# Reading band edges and valley populations together

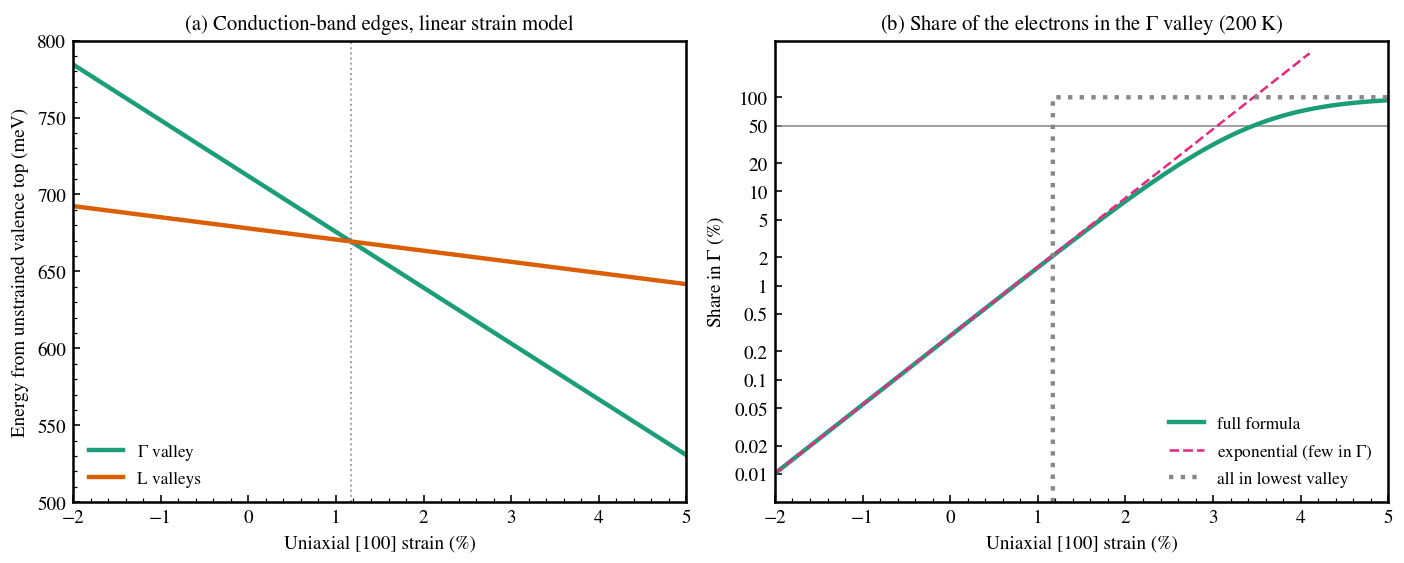

These curves come from a linear strain model of germanium with 4.9% tin, stretched (positive strain) or compressed along [100]. Electrons can sit in the Γ valley or in four equivalent L valleys. Panel (b) is drawn for 200 K. You can use it to estimate the strain that puts half of the electrons in Γ at 100 K.

**1. Find where energy plays no part.** In panel (a), the lines cross at about 1.2% strain. Go to the same strain in panel (b) and read the teal curve. With the valley energies equal, the share reflects only the number of available states. Γ holds about 2%, so the L valleys together offer roughly $98/2 \approx 50$ times as many states: there are four of them, and each has a larger effective mass than Γ.

**2. Find the even split.** Follow the teal curve up to the horizontal 50% line and note the strain. Back in panel (a), measure the vertical distance between the lines at that strain. This is the energy advantage Γ needs to offset its shortage of states:

$$\Delta E = k_\mathrm{B}T\ln 50 \approx 17\ \text{meV}\times 3.9 \approx 66\ \text{meV},$$

where $k_\mathrm{B}$ is Boltzmann's constant and $T$ the temperature. Your measured distance should agree to within a few meV.

**3. Change the temperature.** Keep the band edges and masses fixed. The ratio of states then stays the same, so halving $T$ halves $\Delta E$. Since the lines in (a) are straight, the extra strain beyond the crossing halves too. Take the midpoint between the crossing strain and your strain from step 2: it should lie near 2.3%.

A 100 K curve in panel (b) would therefore pass through the same point at the crossing strain, but climb more steeply there.

The method assumes few enough electrons for Boltzmann statistics, and parabolic valleys. Beyond about 3% strain, omitted second-order terms matter. That affects the 200 K even split, while the 100 K estimate falls below this limit.

Timing: a run of the calculation behind this needed under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
